# When the staircase has no landing

One electron sits in the 1s state of a fixed point nucleus with charge $Z$. Without relativity, its binding energy is $B_0=Z^2\times13.6$ eV. The Dirac equation's exact 1s result, Sommerfeld's formula, can be rearranged as $B=B_0+B^2/(2mc^2)$, with $mc^2=511$ keV. The answer $B$ appears on both sides, so Nilufar and Kofi try solving it by repetition: put in $B_0$, take what comes out, put that in again.

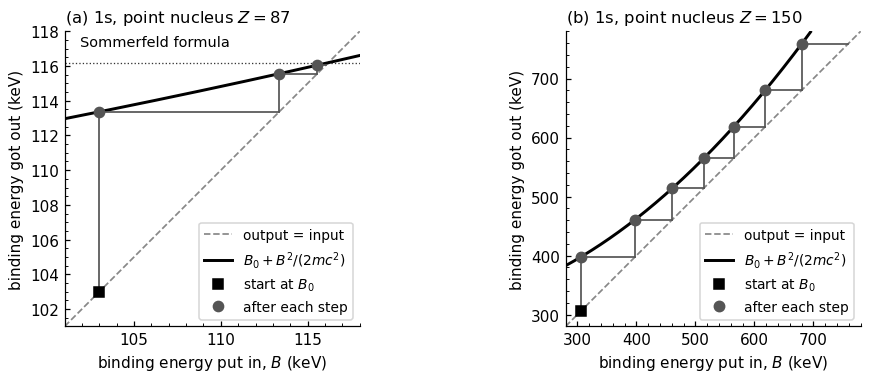

**Kofi:** Both panels show the same thing: a calculation closing in on its answer. The right one just needs more steps.

**Nilufar:** I think the right one has no answer to close in on.

## An answer is a crossing

**Kofi:** Start with (a), then. The first vertical line lifts the binding by about 10 keV.

**Nilufar:** That is $B_0^2/(2mc^2)$, the leading relativistic correction. The later, smaller rises supply the higher orders, because the correction is now computed from an already corrected energy.

**Kofi:** And the stairs end where the black curve meets the dashed diagonal, at the height of the dotted line. There, output equals input.

**Nilufar:** The slope tells you how fast. The curve's slope is $B/mc^2$. Read the energy at the crossing and divide by 511 keV: a little under a quarter. Near the crossing, each step leaves roughly that fraction of the previous error.

## A gap that opens again

**Kofi:** In (b) the vertical lines shrink too, at least over the first few steps. That looks like slow convergence.

**Nilufar:** Keep following them to the upper right. Compare the last one with those in the middle.

**Kofi:** The last is clearly taller. So the curve approaches the diagonal, then pulls away without touching it.

**Nilufar:** And it can't come back. The slope keeps growing with $B$ and passes 1 at $B=mc^2$. That is where the two lines run parallel and the gap is narrowest.

**Kofi:** Then I can calculate the gap. At $B=mc^2$ the curve stands at $B_0+mc^2/2$, so the gap is $B_0-mc^2/2$. With the black square at about 306 keV, that leaves roughly 50 keV. You're right: more steps won't help.

**Nilufar:** Now lower $Z$ until the gap just closes.

**Kofi:** That needs $B_0=mc^2/2$, or $Z^2=255\,500/13.6$. So $Z\approx137$! I knew that number as the inverse fine-structure constant. Here it is the charge at which a parabola touches a line.

**Nilufar:** At that touching point the binding equals $mc^2$, twice the non-relativistic value. Beyond it, Sommerfeld's formula has no real 1s energy.

**Kofi:** Would a real nucleus with $Z=150$ fail to hold a 1s electron?

**Nilufar:** No. A real nucleus has a finite size, which removes the singularity at the centre, and the 1s level continues smoothly past 137. What runs out in (b) is the point-charge solution.